\textbf{Lecturer.} The premises describe a continuous-wave depth pixel. Light is absorbed in a germanium film, and the electrons pass to four charge taps in the silicon beneath. The source is modulated at angular frequency $\omega=2\pi f$, with its phase zero at $t=0$. The target stands at distance $d$ in vacuum, so the light returns after twice the time $d/c$. The mean rate at which electrons are generated is
\begin{equation}
r(t)=r_0\left[1+m\cos(\omega t-\varphi)\right],\qquad \varphi=\frac{2\omega d}{c},\qquad 0<m\le 1 .
\label{rate}
\end{equation}
The constant $r_0$ includes ambient light and dark current, which lower $m$. Generation is a Poisson process, and $m$ does not depend on $\omega$.

\textbf{Student.} Where is the timing spread? Equation \eqref{rate} follows the light perfectly.

\textbf{Lecturer.} It enters between generation and the taps. Each electron reaches the taps after a random delay $\tau$, independent of its generation time and of the other electrons. The delay has the Gaussian density
\begin{equation}
g(\tau)=\frac{1}{s\sqrt{2\pi}}\exp\left[-\frac12\left(\frac{\tau-t_0}{s}\right)^2\right].
\label{gauss}
\end{equation}
Here $t_0$ is the mean delay and $s$ is the standard deviation. Both are the same at every modulation frequency considered.

\textbf{Student.} A delay moves electrons in time without destroying any. Why should the signal become smaller?

\textbf{Lecturer.} The mean charge is indeed preserved, but the modulation is averaged over shifted copies of itself. The arrival rate at the taps is
\begin{equation}
r_{\mathrm a}(t)=\int_{-\infty}^{\infty}g(\tau)\,r(t-\tau)\,d\tau .
\label{conv}
\end{equation}
The constant part of $r$ returns $r_0$, because $g$ integrates to one. For the oscillating part, put $\tau=t_0+sz$ and $\theta=\varphi+\omega t_0$. Its argument becomes $\omega t-\theta-\omega s z$, and
\begin{equation}
\cos(\omega t-\theta-\omega s z)=\cos(\omega t-\theta)\cos(\omega s z)+\sin(\omega t-\theta)\sin(\omega s z).
\end{equation}
The second term is odd in $z$ and the Gaussian is even, so that term integrates to zero. What remains is $\cos(\omega t-\theta)$ times $K(\omega s)$, where
\begin{equation}
K(u)=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-z^2/2}\cos(uz)\,dz .
\label{K}
\end{equation}

\textbf{Student.} I would rather see that integral done than be told it is another Gaussian.

\textbf{Lecturer.} Differentiate under the integral sign, which the Gaussian weight permits, and integrate by parts using $z e^{-z^2/2}=-\,d(e^{-z^2/2})/dz$. The boundary terms vanish, and
\begin{equation}
K'(u)=-\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}z\,e^{-z^2/2}\sin(uz)\,dz=-u\,K(u).
\end{equation}
Since $K(0)=1$, the solution is $K(u)=e^{-u^2/2}$. Therefore
\begin{equation}
r_{\mathrm a}(t)=r_0\left[1+m\,e^{-\omega^2s^2/2}\cos(\omega t-\theta)\right].
\label{arrival}
\end{equation}

\textbf{Student.} Suppose the delay has two parts, one from the germanium and one from the silicon. Which spread do I insert?

\textbf{Lecturer.} If the two parts are independent and Gaussian, with standard deviations $s_1$ and $s_2$, the averaging is applied twice. The two factors multiply:
\begin{equation}
e^{-\omega^2s_1^2/2}\,e^{-\omega^2s_2^2/2}=e^{-\omega^2(s_1^2+s_2^2)/2}.
\end{equation}
The total spread is therefore $s=\sqrt{s_1^2+s_2^2}$, and this total belongs in \eqref{arrival}.

\textbf{Student.} The phase is now $\theta$ instead of $\varphi$. Has the mean delay spoiled the distance?

\textbf{Lecturer.} It adds an offset. From $\theta=2\omega d/c+\omega t_0$ we get
\begin{equation}
d=\frac{c\,\theta}{2\omega}-\frac{c\,t_0}{2}.
\label{distance}
\end{equation}
Take $t_0$ as known from calibration. The last term is then a known constant and contributes no random error.

\textbf{Student.} You still need to extract $\theta$ from charges. What do the taps do?

\textbf{Lecturer.} They sort the arriving electrons by time. An electron arriving at time $t$ goes to tap $k=0,1,2,3$ with probability
\begin{equation}
p_k(t)=\frac14\left[1+b\cos\left(\omega t-\frac{k\pi}{2}\right)\right],\qquad 0<b\le1 .
\label{prob}
\end{equation}
The four cosines sum to zero, so the probabilities sum to one. The sorting strength $b$ is taken to be independent of $\omega$. The exposure $T$ lasts a whole number of periods, and the total mean charge, counted in electrons, is $N=r_0T$. The mean charge in tap $k$ is
\begin{equation}
Q_k=\int_0^T r_{\mathrm a}(t)\,p_k(t)\,dt .
\end{equation}
Over whole periods each single cosine averages to zero. The product of the two cosines averages to half the cosine of their phase difference. Hence
\begin{equation}
Q_k=\frac N4+\alpha\cos\left(\theta-\frac{k\pi}{2}\right),\qquad \alpha=\alpha_0e^{-\omega^2s^2/2},
\label{taps}
\end{equation}
with
\begin{equation}
\alpha_0=\frac{N C_0}{4},\qquad C_0=\frac{mb}{2}.
\label{contrast}
\end{equation}
The contrast is the amplitude divided by the mean tap charge, $C=\alpha/(N/4)=C_0e^{-\omega^2s^2/2}$. Its low-frequency limit is $C_0$.

\textbf{Student.} So the amplitude falls with frequency. Does the noise fall with it? If it did, the error might not grow.

\textbf{Lecturer.} We compute the noise. A Poisson process whose points receive independent displacements is again a Poisson process, by the displacement theorem. Independent sorting then gives independent Poisson counts in the four taps, by the colouring theorem. The variance of each count equals its mean $Q_k$. Let readout add an independent error to each tap, with zero mean and a variance $v$ that does not depend on $\omega$. The measured charge $S_k$ has mean $Q_k$ and variance $Q_k+v$.

Form the differences $X=S_0-S_2$ and $Y=S_1-S_3$. By \eqref{taps} their means are
\begin{equation}
\langle X\rangle=2\alpha\cos\theta,\qquad \langle Y\rangle=2\alpha\sin\theta .
\label{means}
\end{equation}
For variances, the independent contributions add although the signals are subtracted:
\begin{equation}
\operatorname{Var}X=Q_0+Q_2+2v=\frac N2+2v,\qquad \operatorname{Var}Y=Q_1+Q_3+2v=\frac N2+2v .
\label{vars}
\end{equation}
Within each pair the cosine terms cancel. The noise of the differences is therefore independent of $\alpha$, and at fixed $N$ it is independent of frequency.

\textbf{Student.} The phase is an angle formed from two noisy numbers. Surely its error depends on where the target stands?

\textbf{Lecturer.} Estimate $\theta$ as the angle of the vector $(X,Y)$. The premise for the next step is that the deviations $\delta X$ and $\delta Y$ are small compared with the vector's mean length $2\alpha$. To first order, the change of angle is the deviation perpendicular to the vector divided by that length:
\begin{equation}
\delta\theta=\frac{-\sin\theta\,\delta X+\cos\theta\,\delta Y}{2\alpha}.
\end{equation}
Since $X$ and $Y$ are independent and have equal variances,
\begin{equation}
\sigma_\theta^2=\frac{(\sin^2\theta+\cos^2\theta)\left(N/2+2v\right)}{4\alpha^2}=\frac{N/2+2v}{4\alpha^2}.
\label{phase}
\end{equation}
The target phase has dropped out. Equation \eqref{distance} converts the phase error to a range error:
\begin{equation}
\sigma_d=\frac{c}{2\omega}\,\sigma_\theta=\frac{c}{4\omega\alpha}\sqrt{\frac N2+2v}.
\label{range}
\end{equation}
At fixed $N$ and $v$, this is a constant times $1/(\omega\alpha)$.

\textbf{Student.} Then lower the frequency. The amplitude rises towards $\alpha_0$, and your noise does not change.

\textbf{Lecturer.} The phase error does improve, but a given phase error then represents more distance. Substituting \eqref{taps} and \eqref{contrast} into \eqref{range} shows both effects together:
\begin{equation}
\sigma_d(\omega)=\frac{c}{N C_0}\sqrt{\frac N2+2v}\;\frac{e^{\omega^2s^2/2}}{\omega}.
\label{full}
\end{equation}
As $\omega\to0$, the exponential tends to one while $1/\omega$ diverges. As $\omega\to\infty$, the exponential grows faster than $\omega$. The first-order expression \eqref{full} therefore diverges at both ends. It gives the range error as long as the deviations $\delta X$ and $\delta Y$ are small compared with $2\alpha$, and we minimise it under that premise.

\textbf{Student.} That tells me there is a minimum somewhere. Could there be several?

\textbf{Lecturer.} Put $u=\omega s>0$. The frequency-dependent factor in \eqref{full} is $s\,F(u)$, with $F(u)=e^{u^2/2}/u$. The logarithm has its minimum at the same place as $F$, and
\begin{equation}
\frac{d}{du}\ln F(u)=\frac{d}{du}\left(\frac{u^2}{2}-\ln u\right)=u-\frac1u .
\label{slope}
\end{equation}
This is negative for $0<u<1$, zero at $u=1$ and positive for $u>1$. Thus $F$ falls up to $u=1$ and rises afterwards, so there is a single minimum and it is global:
\begin{equation}
\omega_{\mathrm{opt}}=\frac1s,\qquad f_{\mathrm{opt}}=\frac{1}{2\pi s}.
\label{optimum}
\end{equation}
The contrast there is
\begin{equation}
C(\omega_{\mathrm{opt}})=C_0\,e^{-1/2}.
\label{loss}
\end{equation}

\textbf{Student.} It seems perverse that the best frequency sacrifices so much contrast.

\textbf{Lecturer.} The quantity to maximise is $\omega\alpha$. Compare the relative changes of its two factors:
\begin{equation}
\frac{d\ln\alpha}{d\ln\omega}=-\omega^2s^2 .
\end{equation}
For $\omega s<1$, a small relative increase in frequency costs a smaller relative loss of amplitude, so raising the frequency pays. For $\omega s>1$ the loss is the larger of the two. At $\omega s=1$ they balance.

\textbf{Student.} If readout noise dominates, shouldn't I move to a lower frequency and protect the amplitude?

\textbf{Lecturer.} Under these premises, no. In \eqref{full} the readout variance appears in a factor that does not contain $\omega$. It raises the whole curve by the same ratio and leaves the minimum in place. The same holds for $N$ and $C_0$, provided they stay fixed while the frequency is varied. Setting $\omega=1/s$ in \eqref{full} gives the smallest error:
\begin{equation}
\sigma_{d,\min}=\frac{c\,s\,\sqrt e}{N C_0}\sqrt{\frac N2+2v} .
\label{best}
\end{equation}
Halving $s$ doubles the optimum frequency and halves this error, at unchanged $N$, $C_0$ and $v$.

\textbf{Student.} And if my modulator cannot reach the optimum?

\textbf{Lecturer.} Divide \eqref{full} by \eqref{best}. At $\omega=u/s$ the penalty is
\begin{equation}
P(u)=\frac{\sigma_d}{\sigma_{d,\min}}=\frac{1}{u}\,e^{(u^2-1)/2}.
\label{penalty}
\end{equation}
If the modulator is limited to some $u_{\max}<1$, the best available choice is $u_{\max}$ itself, because $F$ decreases throughout that interval.

\textbf{Student.} Timing spreads can also be quoted as a full width at half maximum. May I put that width into \eqref{optimum}?

\textbf{Lecturer.} It must be converted first. The density \eqref{gauss} is at half its maximum when $(\tau-t_0)^2/s^2=2\ln2$. The full width therefore obeys $W/s=2\sqrt{2\ln2}$, and
\begin{equation}
f_{\mathrm{opt}}=\frac{\sqrt{2\ln 2}}{\pi W}.
\label{fwhm}
\end{equation}

\textbf{Student.} One more objection. The angle repeats every $2\pi$, so a high frequency could give me a precise but wrong distance.

\textbf{Lecturer.} That requires a further premise. Increasing $\theta$ by $2\pi$ changes $d$ by
\begin{equation}
\Delta d=\frac{\pi c}{\omega}=\frac{c}{2f}.
\end{equation}
At the optimum this period is $\pi c s$. The error \eqref{full} refers to a target whose period is already known, for instance from a separate coarse measurement. If one frequency must cover a depth interval $D$ without such knowledge, then $\omega\le\pi c/D$ is an added constraint. The optimum \eqref{optimum} is admissible when $D\le\pi c s$. For larger $D$, the monotonic fall of $F$ below $u=1$ selects the limit $\omega=\pi c/D$.

\textbf{Student.} Then let us put numbers to the germanium-on-silicon pixel.

\textbf{Lecturer.} Its total spread is given as 400 ps, which we read as the standard deviation $s$. Equation \eqref{optimum} yields an optimum modulation frequency of 398 MHz. By \eqref{loss}, the contrast has fallen to 0.607 of its low-frequency value.

For the range error we need a model pixel. Assume a total mean charge $N$ of 100000 electrons, a light modulation $m$ of 0.9, a sorting strength $b$ of 0.8 and a readout noise $\sqrt v$ of 30 electrons per tap. Then $C_0=mb/2$ is 0.360, and the contrast at the optimum is 0.218. Equation \eqref{best} gives a range error of 1.25 mm.

\textbf{Student.} Does that respect your small-deviation premise?

\textbf{Lecturer.} By \eqref{vars} and \eqref{phase}, $\sigma_\theta$ is the standard deviation of $X$ or $Y$ divided by the vector length $2\alpha$. Here it is 0.0208 rad, which is below $1/20$. The distance period is 37.7 cm, and the target is taken to lie in a known period.

\textbf{Student.} And what do I lose by running at half the optimum frequency, or at twice?

\textbf{Lecturer.} Equation \eqref{penalty} gives a factor of 1.37 at half the frequency, so the error becomes 1.72 mm. At twice the frequency the factor is 2.24, and the error becomes 2.80 mm. For this pair of settings, the lower frequency has the smaller penalty.

How does the timing spread turn a higher modulation frequency from a gain into a loss? The plot shows the range error \eqref{full} of the model pixel for $s$ = 400 ps and for $s=0$, with the same $N$, $C_0$ and $v$. Without the spread the error keeps falling as the frequency rises, whereas with it the error passes through its minimum at 398 MHz and then climbs.

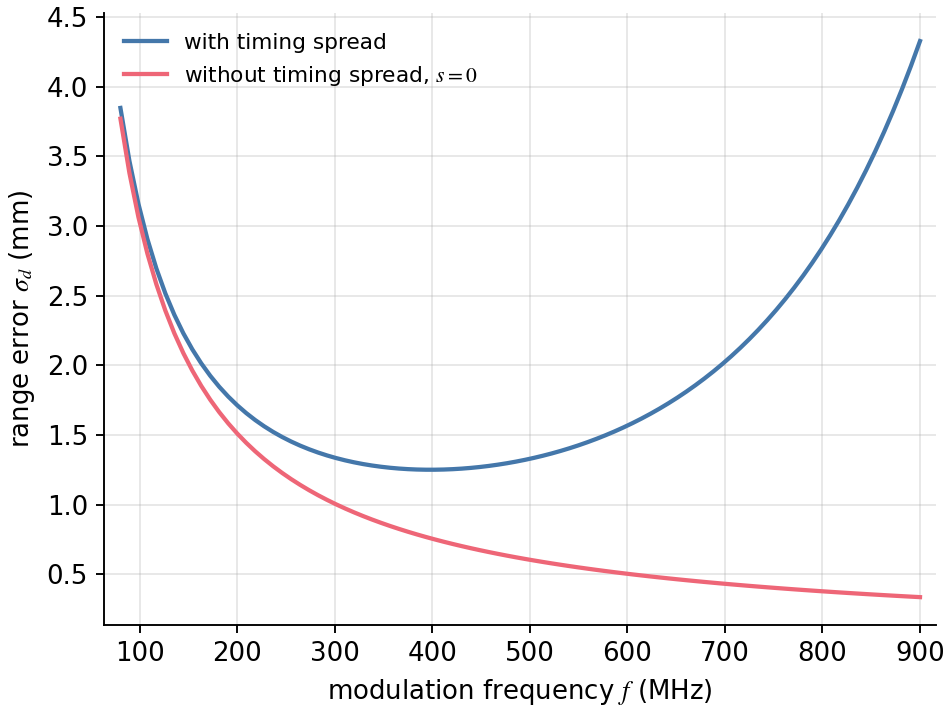

\textbf{Student.} What if the quoted spread had been the full width at half maximum?

\textbf{Lecturer.} Equation \eqref{fwhm} would then place the optimum at 937 MHz. With the stated meaning of $s$ as a standard deviation, the model pixel has its smallest range error, 1.25 mm, at 398 MHz.